\section*{Finite-size shift of the growth velocity: comments step by step}

\paragraph{1. What is claimed, and in which convention.}
A growth front has height $h(x,t)$, measured along the growth direction, above a lateral coordinate $x$. It obeys the one-dimensional Kardar--Parisi--Zhang (KPZ) equation
\begin{equation}
\partial_t h = v_0+\nu\,\partial_x^2 h+\frac{\lambda}{2}(\partial_x h)^2+\eta ,
\label{kpz}
\end{equation}
with $\nu>0$ and Gaussian white noise of zero mean,
\begin{equation}
\langle \eta(x,t)\eta(x',t')\rangle = 2D\,\delta(x-x')\,\delta(t-t') .
\label{noise}
\end{equation}
The factor 2 in \eqref{noise} belongs to the definition of $D$. The front is periodic with lateral length $L$, up to a mean tilt $m$: $h(x+L,t)=h(x,t)+mL$. Let $v_L(m)$ be the mean velocity in the stationary state and $v_\infty(m)$ its limit for $L\to\infty$ with all other parameters fixed. The two statements to be proved are
\begin{equation}
\Delta v\equiv v_L(m)-v_\infty(m)=-\frac{\lambda D}{2\nu L},
\qquad
v_L(m)=v_L(0)+\frac{\lambda}{2}m^2 .
\label{claim}
\end{equation}
The dimensions agree: $\lambda$ is a velocity, $\nu$ a length squared per time and $D$ a length cubed per time, so $D/\nu$ is a length and $\lambda D/(\nu L)$ a velocity.

\paragraph{2. Why a lattice is introduced first.}
Averaging \eqref{kpz} calls for the mean of $(\partial_xh)^2$ at one point. Comment 9 shows that this mean contains a term proportional to the inverse of the shortest length in the model. A difference of two such means has a definite value once that length is kept finite. So take $N\ge 3$ sites with spacing $a$ and $L=Na$, heights $h_i$, and slopes
\begin{equation}
u_i=\frac{h_{i+1}-h_i}{a},\qquad h_{i+N}=h_i+mL,\qquad \sum_{i=1}^N u_i=Nm .
\label{slopes}
\end{equation}
The slopes are periodic, $u_{i+N}=u_i$, even when the heights are tilted. The last relation in \eqref{slopes} follows because the height differences add up to $mL$.

\paragraph{3. The lattice equation.}
The second derivative becomes $(u_i-u_{i-1})/a$. For the squared slope at site $i$, use both adjacent bonds in the combination
\begin{equation}
Q_i=\frac{1}{3}\left(u_i^2+u_iu_{i-1}+u_{i-1}^2\right).
\label{Q}
\end{equation}
For a smooth profile both slopes tend to $\partial_xh$ as $a\to0$, and $Q_i$ tends to $(\partial_xh)^2$. The reason for this choice appears in comment 6. The noise on site $i$ is the average of $\eta$ over a cell of length $a$, so \eqref{noise} gives
\begin{equation}
\langle\eta_i(t)\eta_j(t')\rangle=\frac{1}{a^2}\,2D\,a\,\delta_{ij}\,\delta(t-t')=\frac{2D}{a}\,\delta_{ij}\,\delta(t-t') .
\end{equation}
The model used from here on is
\begin{equation}
\frac{dh_i}{dt}=f_i+\eta_i,\qquad
f_i=v_0+\frac{\nu}{a}(u_i-u_{i-1})+\frac{\lambda}{2}Q_i .
\label{lattice}
\end{equation}

\paragraph{4. The equation for the probability density.}
The noise amplitude in \eqref{lattice} does not depend on the heights, so the It\^o and Stratonovich readings coincide. With $\partial_i=\partial/\partial h_i$, the density $P$ of the heights obeys the Fokker--Planck equation
\begin{equation}
\partial_tP=-\sum_i\partial_i(f_iP)+\frac{D}{a}\sum_i\partial_i^2P .
\label{fp}
\end{equation}
The coefficient of the second derivative is half the noise strength $2D/a$.

The mean height advances without bound, so no normalised stationary density of all heights exists. The slopes can be stationary. Since every $f_i$ depends on slopes alone, integrating \eqref{fp} over the mean height gives a closed equation for the slope density. The operator in that equation is the right side of \eqref{fp} acting on functions that do not change when all heights are shifted together. It therefore suffices to find such a function for which the right side vanishes, and to normalise it over the slopes.

\paragraph{5. The candidate, and the linear terms.}
Try
\begin{equation}
P_{\rm s}=\exp\left(-\frac{\nu a}{2D}\sum_j u_j^2\right)
\label{ps}
\end{equation}
on the slopes that satisfy \eqref{slopes}. The height $h_i$ enters two slopes, with
\begin{equation}
\partial_iu_i=-\frac1a,\qquad \partial_iu_{i-1}=\frac1a .
\label{du}
\end{equation}
Hence
\begin{equation}
\partial_iP_{\rm s}=\frac{\nu}{D}(u_i-u_{i-1})P_{\rm s} .
\label{dps}
\end{equation}
Multiplication by $D/a$ gives
\begin{equation}
\frac Da\,\partial_iP_{\rm s}=\frac{\nu}{a}(u_i-u_{i-1})P_{\rm s} .
\end{equation}
The diffusion current thus cancels the current of the smoothing term site by site. The constant $v_0$ contributes $-v_0\sum_i\partial_iP_{\rm s}$, which is zero because $\sum_i(u_i-u_{i-1})=0$ on a ring.

\paragraph{6. The nonlinear term, where a proof is needed.}
It remains to show that $\sum_i\partial_i(Q_iP_{\rm s})=0$. The product rule and \eqref{dps} give
\begin{equation}
\sum_i\partial_i(Q_iP_{\rm s})
=P_{\rm s}\sum_i\left[\partial_iQ_i+\frac{\nu}{D}\,Q_i(u_i-u_{i-1})\right].
\label{nonlin}
\end{equation}
For the first term, \eqref{Q} and \eqref{du} yield
\begin{equation}
\partial_iQ_i=\frac{1}{3a}\left[-(2u_i+u_{i-1})+(u_i+2u_{i-1})\right]
=\frac{u_{i-1}-u_i}{3a} .
\end{equation}
For the second, the factorisation of a difference of cubes yields
\begin{equation}
Q_i(u_i-u_{i-1})=\frac{u_i^3-u_{i-1}^3}{3} .
\label{cube}
\end{equation}
Both expressions are differences of neighbouring terms and sum to zero around the ring. So \eqref{ps} is stationary for any $\lambda$. The combination \eqref{Q} was chosen for the sake of \eqref{cube}. In the continuum the corresponding identity is $\int(\partial_xh)^2\partial_x^2h\,dx=\frac13\int\partial_x(\partial_xh)^3dx=0$.

The nonlinear term does not cancel against a diffusion current site by site. Its current is divergence-free as a whole. The stationary state therefore carries a probability current when $\lambda\neq0$, although its density does not contain $\lambda$.

\paragraph{7. No blow-up, and one stationary state.}
A drift quadratic in the slopes might drive them to infinity in finite time. To exclude this, follow $E=\sum_ju_j^2$. From \eqref{du}, $\partial_iE=2(u_{i-1}-u_i)/a$ and $\partial_i^2E=4/a^2$. It\^o's formula then gives
\begin{equation}
\frac{d\langle E\rangle}{dt}
=-\frac{2\nu}{a^2}\sum_i\left\langle(u_i-u_{i-1})^2\right\rangle+\frac{4DN}{a^3} .
\label{balance}
\end{equation}
The nonlinear term is absent because of \eqref{cube}, and $v_0$ drops out by telescoping. The expected growth rate of $E$ is bounded by $4DN/a^3$, so the slopes stay finite at finite times. (Applied up to the first time at which $E$ exceeds a bound, the same estimate shows that the probability of reaching that bound in a given time tends to zero as the bound grows.)

The noise acts in all $N-1$ independent slope directions, and the drift is smooth. A non-degenerate diffusion of this kind has at most one invariant probability density. The normalised form of \eqref{ps} is therefore the stationary state meant in comment 1.

\paragraph{8. The constraint is the source of the size dependence.}
Write $u_i=m+w_i$ with $\sum_iw_i=0$. Then $\sum_iu_i^2=Nm^2+\sum_iw_i^2$, and the tilt enters \eqref{ps} as a constant factor. The deviations $w_i$ have a Gaussian density on a hyperplane of dimension $N-1$, with variance $D/(\nu a)$ along each orthonormal direction in it. Therefore
\begin{equation}
\sum_i\langle w_i^2\rangle=(N-1)\frac{D}{\nu a} .
\end{equation}
The density is unchanged when the $w_i$ are permuted, so all variances are equal:
\begin{equation}
\langle w_i^2\rangle=\frac{D}{\nu a}\left(1-\frac1N\right)=\frac{D}{\nu a}-\frac{D}{\nu L} .
\label{var}
\end{equation}
All covariances of different slopes are equal too. Multiplying $\sum_jw_j=0$ by $w_i$ and averaging gives $\langle w_i^2\rangle+(N-1)\langle w_iw_j\rangle=0$, hence
\begin{equation}
\langle w_iw_j\rangle=-\frac{D}{\nu aN}=-\frac{D}{\nu L}\qquad(i\neq j).
\label{cov}
\end{equation}
A positive excess slope on one bond has to be compensated by the others, which explains the negative sign.

Equation \eqref{balance} supplies a check. In the stationary state its left side vanishes, so $\langle(u_i-u_{i-1})^2\rangle=2D/(\nu a)$. Equations \eqref{var} and \eqref{cov} give the same value, since the terms in $1/L$ cancel in the difference.

\paragraph{9. The average velocity, term by term.}
Average \eqref{lattice} over the stationary state and over the sites. The noise has zero mean, and the smoothing term sums to zero. What remains is
\begin{equation}
v_L(m)=v_0+\frac{\lambda}{2}\langle Q_i\rangle .
\end{equation}
Because $\langle w_i\rangle=0$, the terms linear in $w_i$ vanish, and
\begin{equation}
\langle Q_i\rangle=m^2+\frac13\left(2\langle w_i^2\rangle+\langle w_iw_{i-1}\rangle\right)
=m^2+\frac{2D}{3\nu a}-\frac{D}{\nu L} .
\end{equation}
The two variances supply $-2D/(\nu L)$ inside the bracket and the covariance supplies $-D/(\nu L)$; the factor $\frac13$ turns their sum into $-D/(\nu L)$. The velocity is
\begin{equation}
v_L(m)=v_0+\frac{\lambda D}{3\nu a}+\frac{\lambda}{2}m^2-\frac{\lambda D}{2\nu L} .
\label{vL}
\end{equation}
Letting $L\to\infty$ at fixed $a$ removes the last term and defines $v_\infty(m)$. Subtraction gives the first statement in \eqref{claim}, and setting $m=0$ for comparison gives the second. Both hold on the lattice for every $N\ge3$, with no further correction in $a/L$.

\paragraph{10. What happens to the term in $1/a$.}
The second term of \eqref{vL} grows without bound as $a\to0$. It is the same for every $L$ and every $m$, so it cancels in both statements of \eqref{claim}. One may let $v_0$ depend on $a$ so that $v_0+\lambda D/(3\nu a)$ stays fixed. Then $v_L(m)$ has a finite limit as $a\to0$, with the same shift.

\paragraph{11. The same result as a missing Fourier mode.}
Expand $w_j=\sum_{n=1}^{N-1}\hat w_n\,e^{2\pi inj/N}$. The mode $n=0$ is missing because $\sum_jw_j=0$. The isotropic Gaussian of comment 8 gives $\langle|\hat w_n|^2\rangle=D/(\nu L)$ for each remaining mode, and so
\begin{equation}
\langle Q_i\rangle-m^2=\frac{D}{\nu L}\sum_{n=1}^{N-1}\frac{2+\cos(2\pi n/N)}{3}
=\frac{D}{\nu L}\left(\frac{2N}{3}-1\right).
\label{modes}
\end{equation}
The full sum from $n=0$ would be $2N/3$, because the cosines add up to zero. It produces the term in $1/a$. The subtracted 1 is the weight of the mode $n=0$, and it produces the shift.

This separates the two contributions. If $u_i^2$ is averaged in the same Gaussian state instead of $Q_i$, each mode has weight 1 and the bracket in \eqref{modes} becomes $N-1$. The term in $1/a$ changes, while the subtracted 1 stays.

\paragraph{12. How the tilt supplies $\lambda$.}
By \eqref{vL}, two velocities at the same $L$ and different tilts give
\begin{equation}
\lambda=\frac{2\,[v_L(m)-v_L(0)]}{m^2} .
\label{lambda}
\end{equation}
The size shift has cancelled, so neither $D$ nor $\nu$ nor an extrapolation in $L$ is needed. Two sizes at equal tilt then give
\begin{equation}
v_{L_1}-v_{L_2}=-\frac{\lambda D}{2\nu}\left(\frac1{L_1}-\frac1{L_2}\right),
\end{equation}
from which $D/\nu$ follows once $\lambda\neq0$ is known. The velocities fix the ratio $D/\nu$, and not $D$ and $\nu$ separately, because \eqref{vL} contains them in this ratio alone.

\paragraph{13. Which velocity, which length.}
In \eqref{lambda} the velocity is $\partial_th$ at fixed $x$, along the axis from which the tilt is measured. A plane of slope $m$ whose speed along its own normal is $v_{\rm n}$ has $\partial_th=v_{\rm n}\sqrt{1+m^2}$. If the normal speed is recorded instead, then
\begin{equation}
v_{\rm n}(m)=\frac{v_L(m)}{\sqrt{1+m^2}}
=v_L(0)+\frac{\lambda-v_L(0)}{2}\,m^2+O(m^4),
\label{normal}
\end{equation}
and its curvature in $m$ is $\lambda-v_L(0)$ in place of $\lambda$. Likewise $L$ is the period along $x$, not the length measured along the tilted front.

\paragraph{14. Sign and factors of two.}
Since $D$, $\nu$ and $L$ are positive, $\Delta v$ has the sign opposite to $\lambda$. For $\lambda>0$ slope fluctuations speed the front up; a finite ring lacks one mode of them and is slower. If the noise is written with strength $D'$ in place of $2D$ in \eqref{noise}, then $D=D'/2$ and the shift reads $-\lambda D'/(4\nu L)$.

\paragraph{15. Illustration: a crystallisation front across a silicon line.}
Consider a model of solid-phase crystallisation in which the front runs along a silicon line of width 200 nm. The coordinate $x$ runs across the width, and the front position $h$ is taken as uniform through the thickness. The two edges of the line are identified with each other, so that $L$ equals the width. This periodicity is a premise of the model: with free edges the constraint $\sum_iw_i=0$ would be missing, and comment 8 would not apply.

The model is given two stationary velocities at this width: 10 nm/s without tilt and 10.3 nm/s at a tilt $m=0.2$. Equation \eqref{lambda} yields
\begin{equation}
\lambda=15\ \mathrm{nm/s}.
\end{equation}

The velocity along the growth axis, $v_L(m)$, rises more steeply with tilt than the normal speed $v_{\rm n}(m)$ of the same front. Both are plotted against $m$ for the line of width 200 nm, with $v_L(0)=10$ nm/s and $\lambda=15$ nm/s held fixed. At $m=0.5$ they have reached 11.9 nm/s and 10.6 nm/s, so normal speeds inserted in \eqref{lambda} would give too small a $\lambda$.

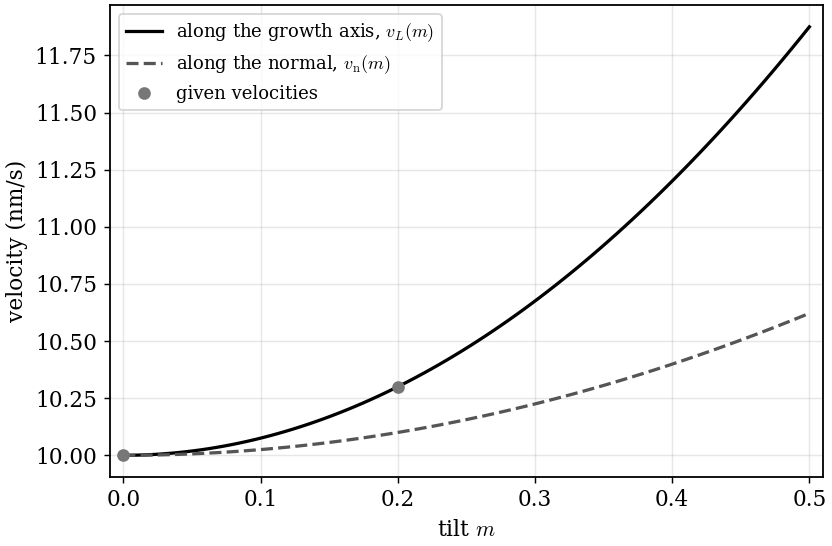

The remaining parameters are assumed: $\nu=1000\ \mathrm{nm^2/s}$ and $D=100\ \mathrm{nm^3/s}$, so that $D/\nu=0.100$ nm. The shift is
\begin{equation}
\Delta v=-\frac{\lambda D}{2\nu L}=-0.00375\ \mathrm{nm/s},
\end{equation}
and the untilted front of infinite width would move at $v_\infty(0)=v_L(0)-\Delta v=10.00375$ nm/s. During 100 s the mean position of the front in the line falls behind that of the infinitely wide front by 0.375 nm. These values belong to the model with its assumed parameters.